Kinetic ceiling on impurity evaporation

Premises and conventions

A silicon melt at temperature T contains a small amount of aluminium and faces a vacuum. Let n be the number of atoms per unit volume of melt, c the number of aluminium atoms per unit volume just below the surface, and x = c/n the aluminium mole fraction. Aluminium leaves as single atoms of mass m. The surface transfer coefficient k is defined by

J = k c,

where J is the net number of aluminium atoms leaving unit area in unit time. Thus k has the dimension of a velocity.

The surface captures an arriving aluminium atom with probability s, averaged over the atoms that arrive from a vapour in thermal equilibrium at T. As a probability, s cannot exceed 1. The kinetic ceiling k_max is the value of k at s = 1 when no aluminium returns from the vacuum side.

The pressure p₀ is the partial pressure of single aluminium atoms over pure liquid aluminium at the same T. The activity coefficient f is on the Raoult scale: the activity of aluminium is f x, with pure liquid aluminium at T as the reference state, so that f = 1 for the pure liquid. In the dilute melt f stands for its limit as x → 0.

The numbers belong to a model of aluminium in silicon. The temperature is T = 1700 K and the atomic mass is m = 26.98 amu. The assumed parameters are n = 5.5 × 10²² cm⁻³ and p₀ = 25 Pa. The molten zone is a cylinder of radius a = 10 mm. Its side faces the vacuum, no aluminium crosses its two ends, and stirring keeps its composition uniform up to the surface.

A wrong attempt

The following argument is wrong, and so are its two numerical results.

“The melt is dilute, so aluminium atoms do not meet one another. The solution is therefore ideal, and the equilibrium partial pressure of aluminium is

p = x p₀.  (wrong)

Atoms of a vapour at pressure p strike unit area at the rate p/√(2π m kB T). At equilibrium as many leave as are captured, which at s = 1 is every atom that arrives. The emission rate is therefore x p₀/√(2π m kB T). Division by c = x n gives the ceiling

k_id = p₀/[n √(2π m kB T)] = 5.59 × 10⁻⁴ cm/s.  (wrong)

A zone of length L has volume πa²L and exposed area 2πaL. Its aluminium content obeys dc/dt = −(2k/a)c. At the ceiling the concentration falls to one tenth in

t_id = a ln 10/(2k_id) = 2060 s.”  (wrong)

The symptom

Enclose the same melt in a cell at T, let melt and vapour reach equilibrium, and read the partial pressure of single aluminium atoms. The model supplies two such readings, which are made-up data:

x = 0.001: p = 0.010 Pa
x = 0.002: p = 0.020 Pa

At the first composition the wrong attempt has aluminium leaving at the rate

x p₀/√(2π m kB T) = 3.08 × 10¹⁶ cm⁻² s⁻¹

when s = 1. The pressure in the cell brings atoms back at the rate

p/√(2π m kB T) = 1.23 × 10¹⁶ cm⁻² s⁻¹.

The surface would lose aluminium faster than it regains it, although the cell is at equilibrium. A smaller s does not remove the contradiction, because it multiplies emission and capture alike. The ratio of the two rates stays at 2.50. If emission is held at the claimed ceiling, balance requires a capture probability of 2.50, which is greater than 1 and therefore impossible.

The faulty line

The impact rate and the balance of emission and capture are sound. The fault lies in p = x p₀, which sets f = 1 without a check.

The two readings show what dilution does supply. The pressure doubles when x doubles, so p/x is the same for both. This is Henry's law, p = K x with constant K. It leaves the value of K open. The ideal-solution assumption adds the separate claim K = p₀, and the readings contradict that claim.

A simple solution model shows why dilution does not force f to 1. Let the Gibbs energy of mixing per atom be

g(x) = kB T [x ln x + (1 − x) ln(1 − x)] + u x(1 − x),

where u is an interaction energy. The chemical potential of aluminium relative to its pure liquid is

g + (1 − x) dg/dx = kB T ln x + u(1 − x)².

Comparison with kB T ln(f x) gives

ln f = u(1 − x)²/(kB T).

As x → 0 this becomes f = exp[u/(kB T)]. That limit equals 1 when u = 0 and differs from 1 for every other u. In this model an isolated aluminium atom has silicon neighbours, whereas the reference state surrounds it with aluminium. Separating the aluminium atoms from one another removes their mutual contacts in the solution, but it does not make the two surroundings equivalent.

The mended derivation

Step 1: equilibrium pressure. Treat the vapour as an ideal gas and neglect the effect of pressure on the chemical potentials of the liquids. With μ° denoting the chemical potential of the aluminium vapour at a reference pressure p°, equilibrium over pure liquid aluminium gives

μ_pure = μ° + kB T ln(p₀/p°).

Equilibrium over the silicon melt gives

μ_pure + kB T ln(f x) = μ° + kB T ln(p/p°).

Subtracting the first equation from the second yields

p = f x p₀.

Each closed-cell reading therefore determines the activity coefficient through f = p/(x p₀). Both readings give f = 0.400. In the solution model above, this limiting value corresponds to u = −0.134 eV.

Step 2: impact rate. The vapour contains p/(kB T) aluminium atoms per unit volume. Let v be the velocity component towards the surface. The Maxwell distribution gives the rate

[p/(kB T)] ∫₀^∞ v √[m/(2π kB T)] exp[−m v²/(2kB T)] dv = p/√(2π m kB T).

Step 3: emission rate. At equilibrium, detailed balance makes the emission of single aluminium atoms equal to their capture:

J_em = s p/√(2π m kB T) = s f x p₀/√(2π m kB T).

Now remove the vapour. Assume that the surface keeps the temperature and composition it had at equilibrium, and that its emission does not depend on the presence of vapour. The emission rate then remains J_em. With no returning atoms it is also the net rate J.

Step 4: transfer coefficient. Insert x = c/n and divide by c:

k = s f p₀/[n √(2π m kB T)].

Since s ≤ 1,

k ≤ k_max = f p₀/[n √(2π m kB T)].

Equality holds at s = 1. If some aluminium does return and is captured, the net rate falls below the emission rate, so the inequality still holds.

The bound also covers a melt that is not fully mixed. Let a layer below the surface carry aluminium at the rate k_d(c_b − c), where c_b is the concentration in the interior and k_d > 0. In a steady state this rate equals k c, and elimination of c gives

J = [k k_d/(k + k_d)] c_b.

The coefficient referred to the interior is smaller than k, and hence smaller than k_max.

The size of the error

For the model melt the corrected ceiling is

k_max = 2.24 × 10⁻⁴ cm/s,

in place of the wrong value 5.59 × 10⁻⁴ cm/s. Every other factor in the two expressions is the same, so

k_id/k_max = 1/f = 2.50.

The ideal-solution value is too high by 150 percent of the correct ceiling.

The time for a tenfold reduction in the well-mixed zone at s = 1 becomes

t_max = a ln 10/(2k_max) = 5150 s,

instead of 2060 s. Since s cannot exceed 1, t_max is the shortest time in which evaporation from this zone can achieve the reduction.

Stopping at the wrong time leaves the fraction

exp(−2k_max t_id/a) = 10^(−f) = 0.398

of the initial aluminium, even at s = 1. The wrong attempt promised a remainder of one tenth. The actual remainder is 3.98 times as large.

How much aluminium must still be in the well-mixed zone after a given time? The plot shows the remaining fraction calculated with k_max and with the wrong k_id, for T = 1700 K, a = 10 mm and f = 0.400. At t_id the wrong line has fallen to one tenth while the corrected line still stands at 0.398, and the corrected line reaches one tenth only at t_max.

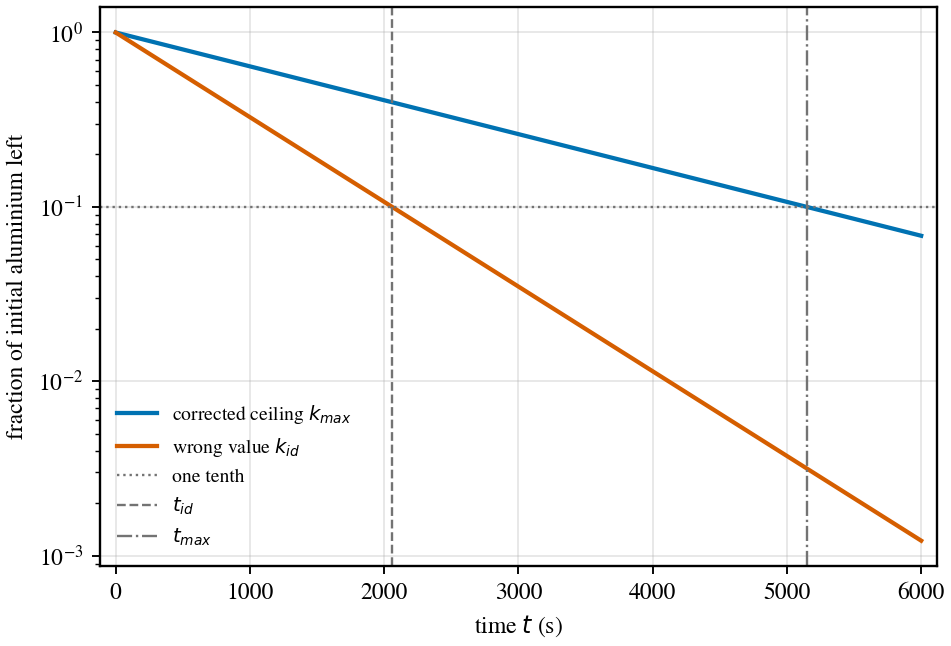

The direction of the error follows from f. When f < 1, as here, k_id still lies above every possible k, but no capture probability can reach it. When f > 1, k_id ceases to be an upper bound: any s between 1/f and 1 gives a coefficient greater than k_id. The activity coefficient thus decides both the value of the ceiling and whether the ideal-solution expression bounds the evaporation at all.